# LCAO energies and the gerade–ungerade splitting of H₂⁺

## Premises and conventions

Two protons A and B are clamped on the $z$ axis at $z=-R/2$ and $z=+R/2$. One electron moves in their Coulomb field, at distances $r_a$ from A and $r_b$ from B. The treatment is nonrelativistic, and spin does not enter.

Atomic units are used unless a unit is written. Lengths are in bohr, $a_0$ = 0.05292 nm; energies in hartree, $E_h$ = 27.211 eV; times in $\hbar/E_h$ = 0.02419 fs. The energy is zero when all three particles are at rest and infinitely far apart. The Hamiltonian includes the repulsion of the protons:

$$H=-\tfrac12\nabla^2-\frac1{r_a}-\frac1{r_b}+\frac1R .$$

The wavefunction is restricted to a linear combination of atomic orbitals (LCAO), $\psi=c_a a+c_b b$, built from the normalised hydrogen 1s functions

$$a=\frac{e^{-r_a}}{\sqrt\pi},\qquad b=\frac{e^{-r_b}}{\sqrt\pi}.$$

The orbitals are rigid: their exponent and spherical shape are the same at every $R$. They satisfy

$$\left(-\tfrac12\nabla^2-\frac1{r_a}\right)a=-\tfrac12\,a,\qquad \left(-\tfrac12\nabla^2-\frac1{r_b}\right)b=-\tfrac12\,b. \tag{1}$$

Three integrals are needed: the overlap $S$, the Coulomb integral $J$ and the exchange (resonance) integral $K$. The sign of the attraction is included in $J$ and $K$, so both are negative:

$$S=\langle a|b\rangle,\qquad J=-\langle a|r_b^{-1}|a\rangle,\qquad K=-\langle a|r_a^{-1}|b\rangle .$$

Inversion through the midpoint exchanges $r_a$ with $r_b$, hence $a$ with $b$, and leaves $H$ unchanged. Functions even under inversion are called gerade (g), odd ones ungerade (u).

## Problem 1. The overlap

Find the volume element in the coordinates $\xi=(r_a+r_b)/R$, $\eta=(r_a-r_b)/R$ and the azimuth $\varphi$. Evaluate $S(R)$ and show that $0<S<1$ for $R>0$.

**Solution.** The triangle inequalities give $\xi\ge1$ and $-1\le\eta\le1$. With $\rho$ the distance from the axis,

$$r_a^2=\rho^2+(z+R/2)^2,\qquad r_b^2=\rho^2+(z-R/2)^2 .$$

The Jacobian $\partial(r_a,r_b)/\partial(\rho,z)$ has magnitude $\rho R/(r_ar_b)$, so $\rho\,d\rho\,dz=r_ar_b\,dr_a\,dr_b/R$. Insert $r_a=R(\xi+\eta)/2$, $r_b=R(\xi-\eta)/2$ and $dr_a\,dr_b=(R^2/2)\,d\xi\,d\eta$:

$$dV=\frac{R^3}{8}\,(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi . \tag{2}$$

The product $ab=e^{-R\xi}/\pi$ is independent of $\eta$ and $\varphi$. The remaining integrals are of the type $A_n=\int_1^\infty\xi^ne^{-R\xi}\,d\xi$. Start from $A_0$ and use $A_{n+1}=-dA_n/dR$:

$$A_0=\frac{e^{-R}}{R},\qquad A_1=e^{-R}\left(\frac1R+\frac1{R^2}\right),\qquad A_2=e^{-R}\left(\frac1R+\frac2{R^2}+\frac2{R^3}\right).$$

The azimuth gives $2\pi$, and the $\eta$ integral of $\xi^2-\eta^2$ gives $2\xi^2-\tfrac23$. Hence

$$S=\frac{R^3}{4}\left(2A_2-\tfrac23A_0\right)=e^{-R}\left(1+R+\frac{R^2}{3}\right). \tag{3}$$

This is positive, equals 1 at $R=0$, and has the derivative $-\tfrac13R(1+R)e^{-R}<0$. Therefore $0<S<1$ for $R>0$.

## Problem 2. The Coulomb integral and its damping

Evaluate $J(R)$. Write it as a point-charge attraction times a damping function, and find the electrostatic energy of a proton and a rigid hydrogen atom.

**Solution.** $J$ is the energy of proton B in the spherical electron cloud $a^2$. A shell of radius $r$ about A holds the fraction $4r^2e^{-2r}\,dr$ of the cloud. By the shell theorem, a shell with $r<R$ acts on B as a point charge at A, with weight $1/R$. A shell with $r>R$ has a constant interior potential, with weight $1/r$. Thus

$$-J=\frac1R\int_0^R4r^2e^{-2r}\,dr+\int_R^\infty4re^{-2r}\,dr .$$

The first integral is $1-(1+2R+2R^2)e^{-2R}$ and the second is $(1+2R)e^{-2R}$. The terms in $2Re^{-2R}$ cancel, leaving

$$J=-\frac1R+\left(1+\frac1R\right)e^{-2R}. \tag{4}$$

Equivalently,

$$J=-\frac{f(R)}{R},\qquad f(R)=1-(1+R)e^{-2R}.$$

The damping function has $f(0)=0$ and $f'=(1+2R)e^{-2R}>0$, and it tends to 1 at large $R$. It removes the singularity of the point-charge attraction: $J\to-1$ as $R\to0$.

Adding the proton repulsion gives the electrostatic energy

$$E_C=\frac1R+J=\left(1+\frac1R\right)e^{-2R}. \tag{5}$$

It is positive because B lies inside part of the cloud, which then screens A incompletely. Since $R^nE_C\to0$ for every $n$ as $R\to\infty$, this penetration energy contributes no term to an expansion in powers of $1/R$.

## Problem 3. The exchange integral

Evaluate $K(R)$. Compare $K/S$ with $J$ at large $R$.

**Solution.** The factor $1/r_a=2/[R(\xi+\eta)]$ cancels one factor of $\xi^2-\eta^2$ in (2):

$$K=-\frac{R^2}{2}\int_1^\infty d\xi\,e^{-R\xi}\int_{-1}^1d\eta\,(\xi-\eta).$$

The term odd in $\eta$ integrates to zero, so

$$K=-R^2A_1=-(1+R)\,e^{-R}. \tag{6}$$

Using $1/r_b$ in place of $1/r_a$ reverses the sign of the odd term and gives the same value.

The overlap distribution $ab/S$ has unit integral, and $K/S$ is its potential energy in the field of either proton. From (3), (4) and (6), at large $R$,

$$\frac KS=-\frac{1+R}{1+R+R^2/3}\sim-\frac3R,\qquad J\sim-\frac1R .$$

Here and below, $\sim$ means that the ratio of the two sides tends to 1 as $R\to\infty$. In this limit proton B attracts the overlap distribution three times as strongly, in energy, as it attracts the cloud centred on A.

## Problem 4. The two LCAO levels

Find the stationary values of $\langle\psi|H|\psi\rangle/\langle\psi|\psi\rangle$ and the corresponding normalised states.

**Solution.** Equation (1) eliminates the kinetic energy:

$$Ha=\left(-\tfrac12+\frac1R-\frac1{r_b}\right)a,\qquad Hb=\left(-\tfrac12+\frac1R-\frac1{r_a}\right)b .$$

Multiply each by $a$ and integrate. Inversion symmetry supplies the other two elements:

$$H_{aa}=H_{bb}=-\tfrac12+\frac1R+J,\qquad H_{ab}=H_{ba}=\left(-\tfrac12+\frac1R\right)S+K .$$

Stationarity with respect to $c_a$ and $c_b$ gives the generalised eigenvalue problem

$$\begin{pmatrix}H_{aa}&H_{ab}\\H_{ab}&H_{aa}\end{pmatrix}\begin{pmatrix}c_a\\c_b\end{pmatrix}=E\begin{pmatrix}1&S\\S&1\end{pmatrix}\begin{pmatrix}c_a\\c_b\end{pmatrix}. \tag{7}$$

The vectors $(1,1)$ and $(1,-1)$ are eigenvectors of both matrices. The functions $a\pm b$ have squared norm $2(1\pm S)$, which is positive by Problem 1. With the upper sign for g and the lower for u,

$$\psi_{g,u}=\frac{a\pm b}{\sqrt{2(1\pm S)}},\qquad E_{g,u}=\frac{H_{aa}\pm H_{ab}}{1\pm S}.$$

In the numerator, $-\tfrac12+1/R$ appears multiplied by $1\pm S$ and divides out:

$$\boxed{E_{g,u}=-\frac12+\frac1R+\frac{J\pm K}{1\pm S}} \tag{8}$$

Both levels tend to $-\tfrac12$, the energy of a hydrogen atom and a distant proton. The function $\psi_u$ vanishes on the midplane $z=0$, where $a=b$.

Because $H$ commutes with inversion, the variational principle applies to each parity separately. $E_g$ is an upper bound to the lowest even level of $H$, and $E_u$ to the lowest odd level. Two upper bounds place no bound on a difference, so the splitting found next is a property of the two-orbital model.

## Problem 5. Exchange energy and splitting

Separate the interaction energies $W_{g,u}=E_{g,u}+\tfrac12$ into an electrostatic part and an exchange part. Find the splitting $\Delta E=E_u-E_g$ and the mean of the two levels.

**Solution.** Add and subtract $J$ in (8), using

$$\frac{J\pm K}{1\pm S}-J=\mp\frac{JS-K}{1\pm S}.$$

With the abbreviation $X=JS-K$,

$$W_g=E_C-\frac{X}{1+S},\qquad W_u=E_C+\frac{X}{1-S}. \tag{9}$$

The terms in $X$ are the exchange energies. They arise from sharing one electron between the two orbitals: the state $a$ alone has the interaction energy $H_{aa}+\tfrac12=E_C$.

To evaluate $X$, put $J=E_C-1/R$ and use (3) and (6):

$$X=(1+R)e^{-R}-\left(\frac1R+1+\frac R3\right)e^{-R}+E_CS=\left(\frac{2R}{3}-\frac1R\right)e^{-R}+E_CS .$$

For $R^2>3/2$ both terms are positive. Exchange then lowers the g level and raises the u level. Subtracting the two expressions in (9) gives

$$\boxed{\Delta E=\frac{2(JS-K)}{1-S^2}=\frac{\left(\dfrac{4R}{3}-\dfrac2R\right)e^{-R}+2E_CS}{1-S^2}} \tag{10}$$

Averaging them gives

$$\frac{W_g+W_u}{2}=E_C+\frac{SX}{1-S^2}=E_C+\tfrac12S\,\Delta E . \tag{11}$$

For $X>0$, exchange raises the u level by more than it lowers the g level, in the ratio $(1+S)/(1-S)$. Equal populations of the two levels therefore carry a net exchange repulsion $\tfrac12S\,\Delta E$.

## Problem 6. Large separation

Find the leading term of $\Delta E$, its first correction and the size of the remainder. Decide whether $S$ may be set to zero in (8) when computing the splitting. Compare the two repulsive terms in (11).

**Solution.** Define

$$\Delta_0=\tfrac43Re^{-R},\qquad \Delta_1=\left(\frac{4R}{3}-\frac2R\right)e^{-R}=\Delta_0\left(1-\frac{3}{2R^2}\right).$$

Equation (10) reads $\Delta E=(\Delta_1+2E_CS)/(1-S^2)$. For $R^2>3/2$ it follows that

$$\frac{\Delta E}{\Delta_1}-1=\frac{S^2+2E_CS/\Delta_1}{1-S^2}. \tag{12}$$

At large $R$, $S\sim\tfrac13R^2e^{-R}$ and $E_C\sim e^{-2R}$. The two terms in the numerator behave as $\tfrac19R^4e^{-2R}$ and $\tfrac12Re^{-2R}$, and the denominator tends to 1. The relative remainder (12) thus falls as $\tfrac19R^4e^{-2R}$. Since also $\Delta_1/\Delta_0\to1$, the LCAO splitting obeys

$$\boxed{E_u-E_g\sim\tfrac43\,R\,e^{-R}} \tag{13}$$

with a first relative correction $-3/(2R^2)$.

The coefficient can be read from Problem 3. Write $2X=2S\,(J-K/S)$. The bracket behaves as $-1/R+3/R=2/R$, and multiplication by $2S\sim\tfrac23R^2e^{-R}$ gives (13).

Setting $S=0$ in (8) would give the splitting $-2K\sim2Re^{-R}$, which is $3/2$ times (13). Although $S\to0$, the product $JS\sim-\tfrac13Re^{-R}$ is of the same order as $K$. The overlap must be kept at every large $R$.

A gap that does not close separates $-2K$ from the LCAO splitting (10) when both are plotted against $R$ on a logarithmic energy axis. Their ratio is still 1.64 at 12 bohr and tends to $3/2$. The curves for $\Delta_0$ and $\Delta_1$, by contrast, merge with that for $\Delta E$ as it falls almost exponentially.

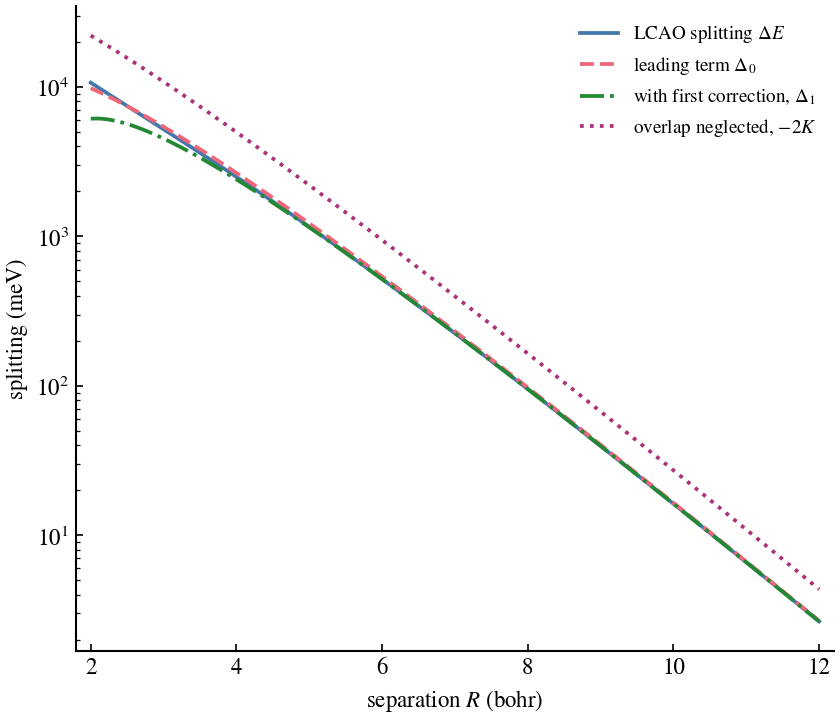

The net exchange repulsion behaves as

$$\tfrac12S\,\Delta E\sim\tfrac29R^3e^{-2R}.$$

It has the same exponential as $E_C$ and exceeds it asymptotically by the factor $\tfrac29R^3$. Both fall faster than the splitting, so $W_{g,u}\sim\mp\tfrac23Re^{-R}$.

## Problem 7. Hopping between the protons

At $t=0$ the electron is in orbital $a$. Find its state and mean position at later times, within the two-orbital space and at fixed $R>\sqrt{3/2}$. Find the period of the motion.

**Solution.** Project $i\,\partial_t\psi=H\psi$ on $a$ and $b$. The result is (7) with $E$ replaced by $i\,d/dt$, so $a+b$ and $a-b$ evolve with the phases $e^{-iE_gt}$ and $e^{-iE_ut}$. The initial state is $a=\tfrac12(a+b)+\tfrac12(a-b)$. With $\bar E=(E_g+E_u)/2$,

$$\psi(t)=\tfrac12e^{-i\bar Et}\left[(a+b)\,e^{i\Delta E\,t/2}+(a-b)\,e^{-i\Delta E\,t/2}\right].$$

Collect the terms in $a$ and $b$:

$$\psi(t)=e^{-i\bar Et}\left[a\cos\frac{\Delta E\,t}{2}+i\,b\sin\frac{\Delta E\,t}{2}\right]. \tag{14}$$

The orbitals are real and their coefficients differ in phase by $\pi/2$. The cross term therefore drops out of the density, whatever the overlap:

$$|\psi|^2=a^2\cos^2\frac{\Delta E\,t}{2}+b^2\sin^2\frac{\Delta E\,t}{2}.$$

The clouds $a^2$ and $b^2$ are normalised and centred at $z=-R/2$ and $z=+R/2$. The norm stays 1, and

$$\langle z\rangle=-\frac R2\cos(\Delta E\,t).$$

At $t=\pi/\Delta E$ the state is $b$, up to a phase. At twice that time it is $a$ again. Define the hopping period $T$ as the time of the round trip A → B → A. In ordinary units,

$$T=\frac{2\pi\hbar}{\Delta E}=\frac{h}{\Delta E}, \tag{15}$$

and a one-way transfer takes $T/2$. With (13), and $R$ in bohr,

$$T\sim\frac{3\pi}{2}\,\frac{e^R}{R}\,\frac{\hbar}{E_h}. \tag{16}$$

## Problem 8. H₂⁺ from 8 to 12 bohr

(a) Compute the splitting and the hopping period at 10 bohr, then tabulate them from 8 to 12 bohr.

(b) Compare the large-$R$ forms with (10), and compare the two repulsive terms in (11).

(c) Find the length over which the splitting decays. How slowly must $R$ change for the splitting to stay nearly constant during one period?

**Solution.** (a) At $R$ = 10 bohr, equations (3), (4) and (6) give

- $S$ = 0.002013,
- $J$ = −0.1000 hartree,
- $K$ = −4.994 × 10⁻⁴ hartree.

Then $X=JS-K$ = 2.981 × 10⁻⁴ hartree. Equation (10) gives $\Delta E$ = 5.963 × 10⁻⁴ hartree, or 16.2 meV. By (15) the period is 255 fs, and the electron passes from A to B in 127 fs.

The same steps, with (8) for the individual levels, give:

| $R$ (bohr) | $S$ | $W_g$ (meV) | $W_u$ (meV) | $\Delta E$ (meV) | $\Delta_0$ (meV) | $T$ (fs) |
|---|---|---|---|---|---|---|
| 8 | 0.0102 | −47.1 | 48.0 | 95.1 | 97.4 | 43.5 |
| 9 | 0.00457 | −19.7 | 19.9 | 39.6 | 40.3 | 105 |
| 10 | 0.00201 | −8.10 | 8.13 | 16.2 | 16.5 | 255 |
| 11 | 8.74 × 10⁻⁴ | −3.29 | 3.29 | 6.58 | 6.67 | 628 |
| 12 | 3.75 × 10⁻⁴ | −1.32 | 1.32 | 2.65 | 2.68 | 1560 |

Across the range the period grows by a factor of 35.9. The leading form (16) gives 36.4 for this factor.

(b) The leading term $\Delta_0$ exceeds the LCAO splitting by 2.4 % at 8 bohr and by 1.1 % at 12 bohr. The correction $-3/(2R^2)$ accounts for most of this. Once it is included, the relative remainder (12) is 1.0 × 10⁻⁴ and 1.4 × 10⁻⁷ at the two ends.

At 8 bohr the net exchange repulsion $\tfrac12S\,\Delta E$ is 0.484 meV and the electrostatic energy $E_C$ is 0.00345 meV. The first is more than a hundred times the second, and their sum is less than a hundredth of the splitting. The two LCAO levels thus lie almost symmetrically about $-\tfrac12$ hartree.

(c) Define the decay length by $1/\ell=-d\ln\Delta E/dR$. In view of (b), replace $\Delta E$ by $\Delta_1$:

$$\frac1\ell=1-\frac{2R^2+3}{R\,(2R^2-3)}.$$

This gives $\ell$ = 1.15 bohr at 8 bohr and $\ell$ = 1.09 bohr at 12 bohr.

Let the separation change at a prescribed speed $v$. To first order in the displacement $vT$, the splitting changes during one period by the fraction $vT/\ell$. A period belonging to a single value of $R$ therefore requires

$$v\ll v_*=\frac{\ell}{T}.$$

The values of $v_*$ are 1400 m/s at 8 bohr, 231 m/s at 10 bohr and 37.0 m/s at 12 bohr. Clamped protons have $v=0$ and meet the condition. For them, with two rigid 1s orbitals, the splitting falls from 95.1 meV to 2.65 meV between 8 and 12 bohr, and the hopping period rises from 43.5 fs to 1.56 ps.